# Subspace alignment and wavefunction extrapolation

**Student:** In Born–Oppenheimer dynamics the electronic ground state is found again at each step, by an iteration that needs a starting guess. I have the orbitals of the last three steps. Why can't I put a parabola through them?

**Lecturer:** Because the ionic positions do not fix the orbitals. Here are the premises.

1. The $N$ occupied orbitals have equal occupation and are expanded in $M$ orthonormal basis functions that do not move with the ions. Their coefficients form the columns of an $M\times N$ matrix $\Psi$ with $\Psi^\dagger\Psi=1$, which I call a frame.
2. The energy depends on $\Psi$ through the projector $P=\Psi\Psi^\dagger$. The ground-state projector is a smooth function of the vector $R$ that lists all ionic coordinates. At each step the solver returns some converged frame $\tilde\Psi_n$ of that projector.
3. The positions $R_n=R(t_n)$ are samples of a smooth trajectory at intervals $h=\Delta t$. The position $R_{n+1}$ is known before the orbitals of step $n+1$ are sought.

I write $Q=1-P$ for the projector on the empty space and $\|A\|^2=\operatorname{tr}A^\dagger A$ for the squared Frobenius norm. Primes are time derivatives, and $O(h^k)$ refers to $h\to0$ on a fixed trajectory.

For any unitary $N\times N$ matrix $U$, the frames $\Psi$ and $\Psi U$ have the same projector. The solver is free to return either.

**Student:** If they have the same energy, why should I care which one I get?

**Lecturer:** Take a single smooth real orbital $\phi(t)$. Your parabola predicts $3\phi_n-3\phi_{n-1}+\phi_{n-2}$. Now let the solver return $-\phi_{n-1}$ at the middle step. Expanding about $t_{n+1}$, your prediction becomes

$$3\phi_n+3\phi_{n-1}+\phi_{n-2}=7\left(\phi_{n+1}-\tfrac{12}{7}h\phi'\right)+O(h^2).$$

After normalisation its leading error is $\tfrac{12}{7}h\phi'$ in size. Reusing $\phi_n$ unchanged would have cost $h\phi'$. One sign has made the extrapolation worse than none, so we must remove the solver's freedom before we take differences.

## Aligning two frames

**Student:** Then I fix the signs and carry on.

**Lecturer:** Signs do not undo a mixing of the orbitals. We need the whole unitary matrix that brings the new frame closest to the previous, already aligned frame $\Psi_{n-1}$. Define the overlap

$$S=\tilde\Psi_n^\dagger\Psi_{n-1}.$$

Both frames have squared norm $N$, and the two cross terms are complex conjugates, so

$$\|\tilde\Psi_nU-\Psi_{n-1}\|^2=2N-2\operatorname{Re}\operatorname{tr}(U^\dagger S).\tag{1}$$

Write the singular value decomposition $S=V\Sigma W^\dagger$, with $V$ and $W$ unitary and $\Sigma$ diagonal, and suppose that all singular values $\sigma_k$ are positive. The matrix $Z=W^\dagger U^\dagger V$ is unitary, and the cyclic property of the trace gives

$$\operatorname{Re}\operatorname{tr}(U^\dagger S)=\operatorname{Re}\operatorname{tr}(Z\Sigma)=\sum_k\sigma_k\operatorname{Re}Z_{kk}\le\sum_k\sigma_k .$$

The inequality holds because each column of $Z$ is a unit vector. Equality requires $Z_{kk}=1$ for every $k$, which leaves no weight for the other entries. Hence $Z=1$, and the unique minimiser is $U=VW^\dagger$. Since $S^\dagger S=W\Sigma^2W^\dagger$ has the positive inverse square root $W\Sigma^{-1}W^\dagger$, this reads

$$\boxed{U=S\,(S^\dagger S)^{-1/2},\qquad \Psi_n=\tilde\Psi_nU.}\tag{2}$$

The minimum of (1) is $2\sum_k(1-\sigma_k)$.

**Student:** You supposed that no singular value vanishes. What entitles you to that?

**Lecturer:** Smoothness does. Using $\tilde\Psi_n\tilde\Psi_n^\dagger=P_n=1-Q_n$,

$$S^\dagger S=\Psi_{n-1}^\dagger P_n\Psi_{n-1}=1-(Q_n\Psi_{n-1})^\dagger(Q_n\Psi_{n-1}).$$

Now $Q_n\Psi_{n-1}=(P_{n-1}-P_n)\Psi_{n-1}$, which is $O(h)$ by premises 2 and 3. Therefore $\sigma_k^2=1-O(h^2)$, and $S$ is invertible for small enough $h$.

**Student:** But $U$ is built from the solver's output. Some of its arbitrariness could survive.

**Lecturer:** Substitute $S$ into (2):

$$\Psi_n=P_n\Psi_{n-1}\left(\Psi_{n-1}^\dagger P_n\Psi_{n-1}\right)^{-1/2}.\tag{3}$$

The solver's frame has dropped out and its projector remains. Alignment amounts to projecting the old frame onto the new occupied space and orthonormalising it symmetrically. Equation (3) also shows that replacing $\Psi_{n-1}$ by $\Psi_{n-1}C$, with $C$ unitary, replaces $\Psi_n$ by $\Psi_nC$. The choice made at the first step is thus carried along as a constant factor.

## The aligned frames follow a smooth curve

**Student:** Each frame is close to its predecessor, but closeness is not smoothness. A zigzag with short steps would still ruin a parabola.

**Lecturer:** Then let us construct a smooth curve and bound the distance of the aligned frames from it. Differentiating $P^2=P$ gives $P'P+PP'=P'$, and multiplying this by $P$ gives $PP'P=0$. The matrix $\Gamma=P'P-PP'$ is anti-Hermitian, and these two relations imply

$$\Gamma P-P\Gamma=P',\qquad P\Gamma P=0 .$$

Define $\Phi(t)$ by $\Phi'=\Gamma\Phi$ and $\Phi(t_{n-2})=\Psi_{n-2}$. Because $\Gamma$ is anti-Hermitian, $\Phi^\dagger\Phi$ stays equal to $1$. Moreover,

$$(P\Phi)'=(P'+P\Gamma)\Phi=\Gamma(P\Phi).$$

So $P\Phi$ and $\Phi$ obey the same linear equation with the same initial value, and they coincide. This makes $\Phi(t)$ a smooth frame of the occupied space, with

$$\Phi^\dagger\Phi'=\Phi^\dagger P\Gamma P\Phi=0 .$$

Differentiating once more gives $\Phi^\dagger\Phi''=-G$, where $G=\Phi'^\dagger\Phi'$ is Hermitian.

**Student:** That curve was defined by a differential equation. Why should it agree with your discrete rule?

**Lecturer:** Apply the rule to two of its samples. By Taylor's theorem their overlap is

$$S=\Phi(t)^\dagger\Phi(t-h)=1-\tfrac12h^2G+O(h^3).$$

Then $S^\dagger S=1-h^2G+O(h^3)$, and its inverse square root is $1+\tfrac12h^2G+O(h^3)$. The terms in $h^2$ cancel in (2), leaving $U=1+O(h^3)$. By the remark after (3), these factors multiply from one step to the next. Over the two steps that we need,

$$\Psi_k=\Phi(t_k)\,C_k,\qquad C_k=1+O(h^3),\qquad k=n-2,\;n-1,\;n,\tag{4}$$

with $C_k$ unitary. Your zigzag is at most of third order, and it consists of rotations within the occupied space.

## Letting the ions choose the coefficients

**Lecturer:** We now predict the next frame from the last two differences:

$$\boxed{X=\Psi_n+a\,(\Psi_n-\Psi_{n-1})+b\,(\Psi_{n-1}-\Psi_{n-2}).}\tag{5}$$

Your parabola is the choice $a=2$, $b=-1$.

**Student:** To choose anything better I would have to know $\Psi_{n+1}$, and that is the unknown.

**Lecturer:** But you know $R_{n+1}$. Put

$$d_0=R_{n+1}-R_n,\qquad d_1=R_n-R_{n-1},\qquad d_2=R_{n-1}-R_{n-2}.$$

Suppose for a moment that the frames were a constant plus a linear function of position, $\Psi_k=\Psi_*+LR_k$. Subtracting (5) from $\Psi_{n+1}$ would give

$$\Psi_{n+1}-X=Lr,\qquad r=d_0-a\,d_1-b\,d_2 .$$

The error would be bounded by the operator norm of $L$ times $|r|$, and we can minimise that bound without knowing $L$. Write $g_{ij}=d_i\cdot d_j$. Setting the derivatives of $|r|^2$ with respect to $a$ and $b$ to zero gives $r\cdot d_1=r\cdot d_2=0$, that is,

$$\begin{pmatrix}g_{11}&g_{12}\\ g_{12}&g_{22}\end{pmatrix}\begin{pmatrix}a\\ b\end{pmatrix}=\begin{pmatrix}g_{01}\\ g_{02}\end{pmatrix}.$$

If $d_1$ and $d_2$ are linearly independent, the Cauchy–Schwarz inequality makes the determinant positive. The matrix is then positive definite, and the unique minimum lies at

$$\boxed{a=\frac{g_{01}g_{22}-g_{02}g_{12}}{g_{11}g_{22}-g_{12}^2},\qquad b=\frac{g_{02}g_{11}-g_{01}g_{12}}{g_{11}g_{22}-g_{12}^2}.}\tag{6}$$

## The limit of small steps

**Student:** As $h$ shrinks, $d_1$ and $d_2$ both approach $hR'$. They become parallel and (6) turns into zero over zero. I don't believe that it has a limit.

**Lecturer:** It needs one more premise.

4. At $t_n$ the velocity $R'$ and the acceleration $R''$, as vectors in the space of all ionic coordinates, are linearly independent.

Change the unknowns to

$$\hat p=\frac{a+b-1}{h^2},\qquad \hat q=-\frac{b+1}{h}.$$

For any sequence $f_k$, comparing the coefficients of its four members verifies the identity

$$\begin{aligned}&f_{n+1}-f_n-a(f_n-f_{n-1})-b(f_{n-1}-f_{n-2})\\ &\quad=h^3\left[\frac{f_{n+1}-3f_n+3f_{n-1}-f_{n-2}}{h^3}-\hat p\,\frac{f_n-f_{n-1}}{h}-\hat q\,\frac{f_n-2f_{n-1}+f_{n-2}}{h^2}\right].\end{aligned}\tag{7}$$

For samples of a smooth function, the three quotients are $f'''$, $f'$ and $f''$ at $t_n$, each up to $O(h)$.

With $f=R$ the left side is $r$. Minimising $|r|$ therefore means fitting $R'''+O(h)$ by a combination of $R'+O(h)$ and $R''+O(h)$. By premise 4, the matrix of this rescaled fit has an invertible limit. Decompose

$$R'''=pR'+qR''+R_\perp ,$$

with $R_\perp$ orthogonal to $R'$ and $R''$. Then $\hat p=p+O(h)$ and $\hat q=q+O(h)$. Returning to the original unknowns,

$$\boxed{a=2+qh+O(h^2),\qquad b=-1-qh+O(h^2),}\tag{8}$$

and $a+b=1+ph^2+O(h^3)$. The coefficients do tend to $2$ and $-1$.

**Student:** And if the ions move along one straight line in their coordinate space?

**Lecturer:** Then premise 4 fails and $d_1$ is parallel to $d_2$, so the fit determines just one combination of $a$ and $b$. In that case take $a=2$, $b=-1$. This sets $\hat p=\hat q=0$ in (7), and the residual is still $O(h^3)$.

**Student:** If the fit ends up at my parabola, what has it gained?

**Lecturer:** The parabola leaves the leading residual $h^3R'''$. The fit leaves $h^3R_\perp$, having removed the components along the velocity and the acceleration. For example, let all coordinates oscillate at one frequency $\omega$, with phases such that $d_1$ and $d_2$ are independent. The addition theorem for the sine gives $d_0=2\cos(\omega h)\,d_1-d_2$. The fit then returns $a=2\cos\omega h$ and $b=-1$, with zero residual.

## The error of the guess

**Student:** You motivated the fit by pretending that the orbitals are linear in the positions. I don't accept that premise. And $X$ need not even be orthonormal.

**Lecturer:** The error estimate will not use linearity. To restore orthonormality, take $X(X^\dagger X)^{-1/2}$ as the guess, which spans the same space as $X$. Measure its error by the part that lies in the new empty space:

$$D=\left\|Q_{n+1}X(X^\dagger X)^{-1/2}\right\|,\qquad D^2=\operatorname{tr}\left[(X^\dagger X)^{-1}X^\dagger Q_{n+1}X\right].\tag{9}$$

This measure is unchanged by unitary mixing of the guessed orbitals, and it vanishes when they span the new occupied space.

First build $X$ from the smooth samples $\Phi(t_k)$. Identity (7) with $f=\Phi$ gives

$$\Phi(t_{n+1})-X=h^3\left(\Phi'''-p\,\Phi'-q\,\Phi''\right)+O(h^4).$$

By (4), using the aligned frames instead adds terms $\Phi(t_k)(C_k-1)$ with bounded coefficients. They are $O(h^3)$, so $X=\Phi(t_{n+1})+O(h^3)$ and $X^\dagger X=1+O(h^3)$. Since $Q_{n+1}\Phi(t_k)=O(h)$, the added terms contribute $O(h^4)$ after projection. Finally, $Q_{n+1}\Phi(t_{n+1})=0$ and $Q_{n+1}=Q_n+O(h)$. Together these give

$$\boxed{D=h^3\left\|Q_n\left(\Phi'''-p\,\Phi'-q\,\Phi''\right)\right\|+O(h^4).}\tag{10}$$

Under premises 1 to 4, the aligned and fitted guess thus has an error of third order. For the aligned parabola, (10) holds with $p=q=0$.

For comparison, reusing $\Psi_n$ leaves a first difference of $\Phi$ as the error, so $D=h\|\Phi'\|+O(h^2)$. The linear choice $a=1$, $b=0$ leaves a second difference, so $D=h^2\|Q_n\Phi''\|+O(h^3)$.

**Student:** So the fit and the aligned parabola are of the same order. Which is better?

**Lecturer:** The fitted $|r|$ cannot exceed the parabola's, because the parabola is one of the candidates in the minimisation. But $p$ and $q$ are chosen from the ions, without reference to the norm in (10). To compare the two values of $D$ we have to compute them.

## A model of molten KCl

**Lecturer:** Represent a fragment of molten KCl by four neighbouring ions on a line, in the order Cl, K, Cl, K, numbered $I=1,\dots,4$. The temperature $T$ is 1100 K and the step $h$ is 2 fs. The masses $m_I$ are 35.45 amu for Cl and 39.1 amu for K. Put $t_n=0$ and assume that the displacements from equally spaced sites are

$$u_I(t)=\frac{1}{\omega_I}\sqrt{\frac{2k_BT}{m_I}}\;\sin(\omega_It+I),$$

with the phases in radians. This amplitude gives each ion the mean kinetic energy $\tfrac12k_BT$. The assumed angular frequencies are 20, 25, 30 and 35 ps⁻¹.

Give each ion one basis function, with energy $-\delta$ on Cl and $+\delta$ on K. Couple neighbours by

$$\beta_I=-\beta_0\exp\left[-(u_{I+1}-u_I)/\ell\right].$$

The assumed parameters are $\delta$ = 4 eV, $\beta_0$ = 1 eV and $\ell$ = 1 Å, so the numbers that follow belong to this model. With the basis ordered as ions 1, 3, 2, 4, the Hamiltonian is

$$H=\begin{pmatrix}-\delta&B\\ B^\dagger&\delta\end{pmatrix},\qquad B=\begin{pmatrix}\beta_1&0\\ \beta_2&\beta_3\end{pmatrix},$$

where $\delta$ multiplies the $2\times2$ unit matrix. The two lowest levels are occupied, so $M=4$ and $N=2$.

**Student:** Does this model satisfy your premises?

**Lecturer:** Define

$$E=(\delta^2+BB^\dagger)^{1/2},\qquad Y=\begin{pmatrix}\delta+E\\ -B^\dagger\end{pmatrix}.$$

Multiplication gives $HY=-YE$, so the columns of $Y$ span two levels at or below $-\delta$. The matrix $H^2$ is block diagonal, its two blocks have the same eigenvalues, and $\operatorname{tr}H=0$. The other two levels are therefore the mirror images of these, at or above $+\delta$. Thus $Y$ spans the occupied space and depends smoothly on the positions, as premise 2 requires. At $t_n$ the vectors $R'$ and $R''$ make an angle of 104 degrees, so premise 4 holds too.

To represent the solver's freedom, take $\tilde\Psi_{n+k}$ to be $Y(Y^\dagger Y)^{-1/2}$ multiplied on the right by a plane rotation through $k$ times an assumed angle of 1 rad. Start from $\Psi_{n-2}=\tilde\Psi_{n-2}$ and apply (2) twice. The second alignment reduces the distance from $\Psi_{n-1}$ from 2.38 to 0.00205.

The fit (6) gives $a$ = 2.00121 and $b$ = -1.00463. Its residual $|r|$ is 2.02 × 10⁻⁵ Å, against 7.08 × 10⁻⁵ Å for the parabola. Equation (9) then gives these errors.

| Guess | Coefficients $(a,b)$ | Error $D$ |
|---|---|---|
| Previous frame reused | $(0,0)$ | 0.00208 |
| Linear, aligned | $(1,0)$ | 1.26 × 10⁻⁴ |
| Parabola, aligned | $(2,-1)$ | 7.25 × 10⁻⁶ |
| Fitted, aligned | from (6) | 3.96 × 10⁻⁶ |
| Fitted, not aligned | from (6) | 0.00311 |

**Student:** So without alignment even the fitted coefficients do worse than reusing the last frame. With alignment, both third-order guesses beat the linear one. Does the error really scale as $h^3$?

**Lecturer:** Repeat the calculation at the same $t_n$ with half the step. The fitted error becomes 4.97 × 10⁻⁷, smaller by a factor of 7.98, where (10) gives the factor 8 in the limit $h\to0$. At the full step of 2 fs, the model's aligned and fitted guess has 0.55 times the error of the aligned parabola, and its error is smaller than that of the reused frame by a factor of 530.

The slope of each curve gives the order of its guess when we plot $D$ against $h$ on logarithmic axes, keeping $t_n$ and the trajectory at 1100 K fixed. It is close to 1 for the reused frame, 2 for the aligned linear guess and 3 for both the aligned parabola and the aligned fit, so the fit lowers the error without changing its order. Without alignment, and with the solver's rotation held at 1 rad per step, the fitted guess falls back to first order and stays above the reused frame.

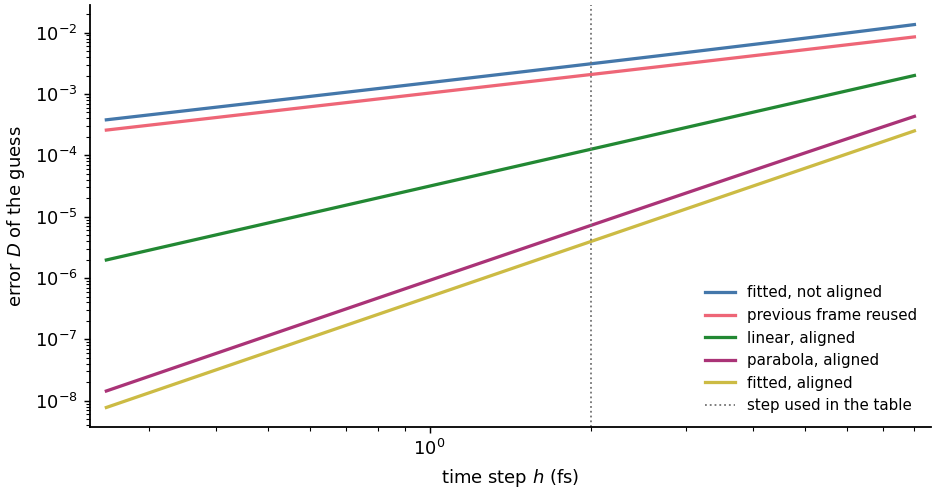

